COHERENT LOSS FACTORS OF A ROUGH INTERFACE: SOLUTION KEY

PROBLEM

A plane wave of vacuum wavelength λ falls from a transparent medium 1 on a rough interface with medium 2, which may absorb. The interface height is Gaussian with standard deviation σ, the slopes are gentle and the lateral correlation is long.

(a) Find the reflected and transmitted amplitudes of a flat interface displaced by a height h.
(b) Show that the coherent amplitudes follow from an average over h, and bound the fluctuation of this average for a finite area.
(c) Carry out the average and obtain

    r → r exp(−2 q₁² σ²),   t → t exp(−(q₁ − q₂)² σ²/2).

(d) Treat incidence from medium 2 and give the transfer matrix of the interface.
(e) Derive the consequences for reflectance, ellipsometric ratio and absorption.
(f) Evaluate the factors for a model of a rough polysilicon surface at 400 nm.

PREMISES AND CONVENTIONS

P1. Fields vary in time as exp(−iωt). The z axis points from medium 1 into medium 2. Both media are homogeneous, isotropic and nonmagnetic, with relative permittivities ε₁ = n₁² (real) and ε₂ = N₂², where N₂ = n₂ + i k₂ and k₂ ≥ 0.

P2. The incident wave has the real in-plane wavevector K, of magnitude K = k₀ n₁ sin θ, with k₀ = 2π/λ and θ the angle of incidence in medium 1. The normal wavenumbers are

    q₁ = k₀ n₁ cos θ,   q₂ = k₀ √(N₂² − n₁² sin² θ).

q₁ is real and positive. The root for q₂ has a non-negative imaginary part, so that the transmitted wave does not grow with depth; if q₂ is real, it is taken positive.

P3. The interface lies at z = h(ρ), where ρ is the lateral position. The height h is a stationary Gaussian random function with ⟨h⟩ = 0, ⟨h²⟩ = σ² and ⟨h(ρ) h(ρ′)⟩ = σ² C(ρ − ρ′). The integral A_c = ∫ |C| d²ρ over the whole plane is finite.

P4. Gentle slopes and long correlation enter as the local-plane premise: at each ρ, the reflected and transmitted waves have the amplitudes that a flat horizontal interface at height h(ρ) would give. Tilt, shadowing and multiple scattering between parts of the surface are left out of the model.

P5. Amplitudes are referred to the plane z = 0 by free propagation, each wave in its own medium. The coherent wave is the lateral Fourier component with the incident in-plane wavevector K.

(a) FLAT INTERFACE AT HEIGHT h

Let ψ be the field component parallel to the interface and perpendicular to the plane of incidence: the electric field for s polarisation, the magnetic field for p polarisation. With the common factor exp(iK·ρ) removed,

    medium 1:  ψ = exp(i q₁ z) + B exp(−i q₁ z),
    medium 2:  ψ = C_t exp(i q₂ z).

Maxwell's equations make ψ continuous at the interface. They also make ∂ψ/∂z continuous for s polarisation and (1/ε) ∂ψ/∂z continuous for p polarisation. Both cases are covered by the weights

    w_j = q_j  (s),   w_j = q_j/ε_j  (p),   j = 1, 2.

The two conditions at z = h are then

    exp(i q₁ h) + B exp(−i q₁ h) = C_t exp(i q₂ h),
    w₁ [exp(i q₁ h) − B exp(−i q₁ h)] = w₂ C_t exp(i q₂ h).

Multiply the first equation by w₁ and add the second. The terms in B cancel:

    2 w₁ exp(i q₁ h) = (w₁ + w₂) C_t exp(i q₂ h).

Multiply the first equation by w₂ and subtract the second. The terms in C_t cancel:

    (w₂ − w₁) exp(i q₁ h) + (w₂ + w₁) B exp(−i q₁ h) = 0.

With the coefficients of the flat interface at h = 0,

    r = (w₁ − w₂)/(w₁ + w₂),   t = 2 w₁/(w₁ + w₂),

the solutions are

    B(h) = r exp(2i q₁ h),   C_t(h) = t exp(i(q₁ − q₂) h).        (1)

The reflected wave travels the additional depth h twice in medium 1, which gives the phase 2q₁h. For the transmitted wave, a length h of medium 2 is replaced by the same length of medium 1, which gives q₁h − q₂h.

For p polarisation, r and t in (1) are ratios of magnetic amplitudes. Conversion to electric amplitudes multiplies them by factors that depend on the media and on the sign convention, but not on h. The phase factors in (1) therefore hold for either choice.

(b) FROM THE LOCAL AMPLITUDE TO THE COHERENT AMPLITUDE

By P4, the reflected field on a plane of constant z is

    B(h(ρ)) exp(iK·ρ − i q₁ z).

By P5, the coherent part is found by multiplying with exp(−iK·ρ) and averaging over the illuminated area A. The lateral phase cancels, and the coherent reflected amplitude is the area average of B(h(ρ)). In the same way, the coherent transmitted amplitude is the area average of C_t(h(ρ)). Both need the average

    m = (1/A) ∫_A exp(i u h(ρ)) d²ρ,

with u = 2q₁ for reflection and u = q₁ − q₂ for transmission.

The expectation of m is M(u) = ⟨exp(iuh)⟩, because the height distribution is the same at every ρ. It remains to show that m approaches M(u) for a large area. Write u = a + ib with real a and b, and abbreviate h = h(ρ), h′ = h(ρ′), C = C(ρ − ρ′). The product of one factor and the conjugate of the other is

    exp(iuh) [exp(iuh′)]* = exp(ia(h − h′) − b(h + h′)).

The difference h − h′ and the sum h + h′ are jointly Gaussian and uncorrelated, since ⟨(h − h′)(h + h′)⟩ = σ² − σ² = 0. They are therefore independent. Their variances are 2σ²(1 − C) and 2σ²(1 + C). With the Gaussian average proved in part (c),

    ⟨exp(iuh) [exp(iuh′)]*⟩ = exp(−a²σ²(1 − C) + b²σ²(1 + C))
                            = exp(−σ² Re u²) exp(σ²|u|² C),

because Re u² = a² − b² and |u|² = a² + b². The same average gives |M(u)|² = exp(−σ² Re u²). The covariance is the difference of the two:

    exp(−σ² Re u²) [exp(σ²|u|² C) − 1].

Since |C| ≤ 1, every power satisfies |C|ⁿ ≤ |C| for n ≥ 1. The power series of the exponential then yields

    |exp(σ²|u|² C) − 1| ≤ |C| [exp(σ²|u|²) − 1].

Integrate over both positions and divide by A². Extending one of the integrals of |C| to the whole plane can only increase it, so

    ⟨|m − M(u)|²⟩ ≤ exp(−σ² Re u²) [exp(σ²|u|²) − 1] A_c/A.        (2)

The right-hand side tends to zero as A/A_c grows. In this limit the area average equals the average over the height distribution, in the mean-square sense.

(c) THE GAUSSIAN AVERAGE

The height density is p(h) = exp(−h²/(2σ²))/(σ√(2π)), and

    M(u) = ∫ p(h) exp(iuh) dh,   −∞ < h < ∞.

For complex u the factor exp(iuh) grows at most as exp(|u||h|). The Gaussian density decays faster, so the integral converges and may be differentiated under the integral sign:

    dM/du = i ∫ h p(h) exp(iuh) dh.

The density obeys h p(h) = −σ² dp/dh. Integration by parts, with vanishing boundary terms, gives

    dM/du = −iσ² ∫ (dp/dh) exp(iuh) dh
          = iσ² ∫ p(h) (iu) exp(iuh) dh
          = −σ² u M(u).

Normalisation of p gives M(0) = 1. The solution of this linear differential equation is

    M(u) = exp(−u²σ²/2),        (3)

for real and complex u alike. A real exponential average is the case of imaginary u: ⟨exp(−bh)⟩ = exp(b²σ²/2). This is the form used in part (b) for the sum h + h′.

Now insert the two values of u.

Reflection, u = 2q₁:  u²/2 = 4q₁²/2 = 2q₁².
Transmission, u = q₁ − q₂:  u²/2 = (q₁ − q₂)²/2.

With (1), the coherent amplitudes are

    r_coh = r exp(−2 q₁² σ²),        (4)
    t_coh = t exp(−(q₁ − q₂)² σ²/2).        (5)

This is the required result. These are factors for amplitudes, not for intensities. In (5) the square of q₁ − q₂ is the complex square, not the squared magnitude.

Two checks follow directly. For σ = 0 both factors are 1. For q₂ = q₁ the transmission factor is 1 for every σ, because replacing one medium by the other then leaves the phase unchanged.

(d) INCIDENCE FROM MEDIUM 2 AND THE TRANSFER MATRIX

Let a wave exp(−i q₂ z) arrive from medium 2. It produces B′ exp(i q₂ z) in medium 2 and C′ exp(−i q₁ z) in medium 1. For an interface at z = h, the ratios of the wave values at the interface are the flat coefficients r′ and t′:

    B′ exp(i q₂ h) = r′ exp(−i q₂ h),
    C′ exp(−i q₁ h) = t′ exp(−i q₂ h),

where r′ = (w₂ − w₁)/(w₁ + w₂) and t′ = 2w₂/(w₁ + w₂). Hence

    B′ = r′ exp(−2i q₂ h),   C′ = t′ exp(i(q₁ − q₂) h).

Averaging with (3) gives

    r′_coh = r′ exp(−2 q₂² σ²),
    t′_coh = t′ exp(−(q₁ − q₂)² σ²/2).        (6)

Transmission has the same factor in both directions. Reflection contains the normal wavenumber of the medium in which the reflected wave travels.

For coherent waves on both sides, denote by E₁⁺ and E₂⁺ the amplitudes of ψ travelling towards +z, and by E₁⁻ and E₂⁻ those travelling towards −z. Linearity gives

    E₂⁺ = t_coh E₁⁺ + r′_coh E₂⁻,
    E₁⁻ = r_coh E₁⁺ + t′_coh E₂⁻.

Solve the first equation for E₁⁺ and insert it in the second:

    E₁⁺ = (E₂⁺ − r′_coh E₂⁻)/t_coh,
    E₁⁻ = [r_coh E₂⁺ + D E₂⁻]/t_coh,

with

    D = t_coh t′_coh − r_coh r′_coh.

For the flat interface,

    t t′ − r r′ = [4w₁w₂ + (w₁ − w₂)²]/(w₁ + w₂)² = 1.

For the rough interface, the exponents in the two products are −(q₁ − q₂)²σ² and −2(q₁² + q₂²)σ². Their difference follows from 2(q₁² + q₂²) − (q₁ − q₂)² = (q₁ + q₂)², so

    D = exp(−(q₁ − q₂)²σ²) [t t′ − r r′ exp(−(q₁ + q₂)²σ²)].        (7)

The value D = 1 of the flat interface must therefore be replaced by (7) in the transfer matrix. Using this matrix in a stack adds one premise: the fluctuating waves made at an interface are not scattered back into the coherent wave at any interface, including the one where they were made.

(e) CONSEQUENCES

Reflectance. Let R₀ = |r|² be the reflectance of the flat interface. Since q₁ is real, squaring (4) gives the coherent reflectance

    R_coh = R₀ exp(−4 q₁² σ²) = R₀ exp(−(4π n₁ σ cos θ/λ)²).        (8)

The local amplitude in (1) has |B|² = |r|² at every height. The mean square of its fluctuating part is therefore R₀ − R_coh. Solving (8) for the roughness gives

    σ = [λ/(4π n₁ cos θ)] √(ln(R₀/R_coh)).        (9)

Ellipsometric ratio. The factor in (4) contains q₁ and σ but no polarisation-dependent weight. It multiplies r_p and r_s equally and cancels in r_p/r_s. Under P1 to P5, a single rough interface thus has the ellipsometric ratio of the flat one, while its coherent reflectance is reduced.

Absorption. Write q₂ = q₂′ + i q₂″ with real parts q₂′ and q₂″. Then

    (q₁ − q₂)² = (q₁ − q₂′)² − q₂″² − 2i(q₁ − q₂′) q₂″,

and the factor in (5) has

    magnitude  exp(−[(q₁ − q₂′)² − q₂″²] σ²/2),
    phase      (q₁ − q₂′) q₂″ σ².        (10)

The term with q₂″² raises the magnitude. At a fixed depth in medium 2, waves that enter at larger h have crossed less absorber, and the average of the exponential weight exp(q₂″h) exceeds 1.

Comparison of the two factors. For real q₂ > q₁, the transmitted amplitude is reduced more strongly than the reflected one if (q₂ − q₁)²/2 > 2q₁². Taking positive roots gives q₂ − q₁ > 2q₁, or q₂ > 3q₁.

(f) NUMERICAL ILLUSTRATION: ROUGH POLYSILICON SURFACE

Take λ = 400 nm, θ = 30°, σ = 10 nm and s polarisation. The model ambient has the assumed index n₁ = 1. The polysilicon is represented by a homogeneous medium with assumed n₂ = 5.5 and k₂ = 0.4. The results below belong to this model.

The assumed lateral correlation is C = exp(−ρ²/ℓ²) with ℓ = 2000 nm. The mean square slope along one axis is −σ² times the second derivative of C at the origin, which is 2σ²/ℓ². Adding both axes gives the total rms slope 2σ/ℓ = 0.0100. The correlation area is A_c = ∫ 2πρ exp(−ρ²/ℓ²) dρ = πℓ², with ρ running from 0 to ∞.

Step 1: normal wavenumbers.

    q₁ = 0.01360 nm⁻¹
    q₂′ = 0.08604 nm⁻¹
    q₂″ = 0.006309 nm⁻¹

Step 2: reflection. The exponent is 2q₁²σ² = 0.0370, and (4) gives

    r_coh/r = 0.9637.

The flat surface has R₀ = 0.5303. The coherent reflectance from (8) is

    R_coh = 0.4925,

and the fluctuating part is R₀ − R_coh = 0.0378. Inserting R₀ and R_coh in (9) returns σ = 10 nm.

Step 3: transmission. Equation (10) gives

    |t_coh/t| = 0.7708,
    phase of t_coh/t = −0.0457 rad.

The squared magnitude of the coherent transmitted amplitude is multiplied by 0.5941. The transmitted amplitude is reduced more strongly than the reflected one, because the normal wavenumber changes strongly across this interface.

The roughness σ is varied in the plot of the magnitudes |r_coh/r| and |t_coh/t|, with λ = 400 nm, θ = 30°, n₁ = 1, n₂ = 5.5 and k₂ = 0.4 held fixed. Both factors start at 1 for σ = 0 and fall as σ grows, the transmission factor much faster. The vertical line marks the model surface with σ = 10 nm.

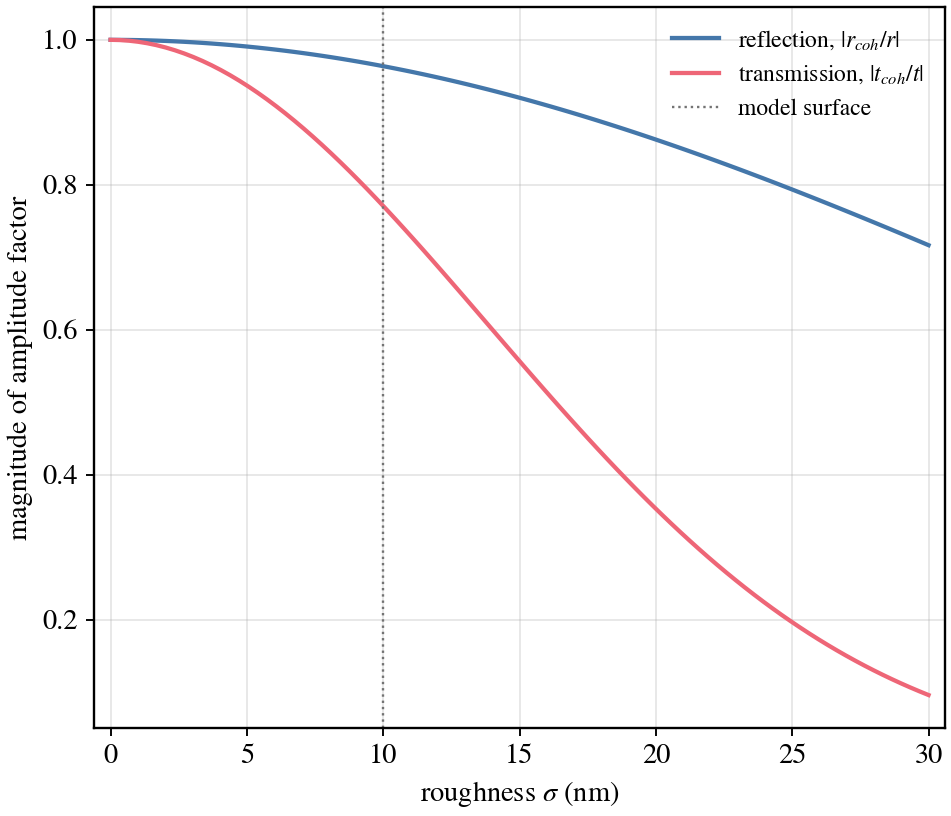

Step 4: finite area. For an illuminated square of side 0.02 cm, the square root of (2) bounds the rms deviation of the averaged phase factor from its expectation. The bound is 0.0047 for reflection and 0.011 for transmission.

Final answer for the model surface: the coherent reflected amplitude is multiplied by 0.9637, and the coherent transmitted amplitude by a complex factor of magnitude 0.7708 and phase −0.0457 rad.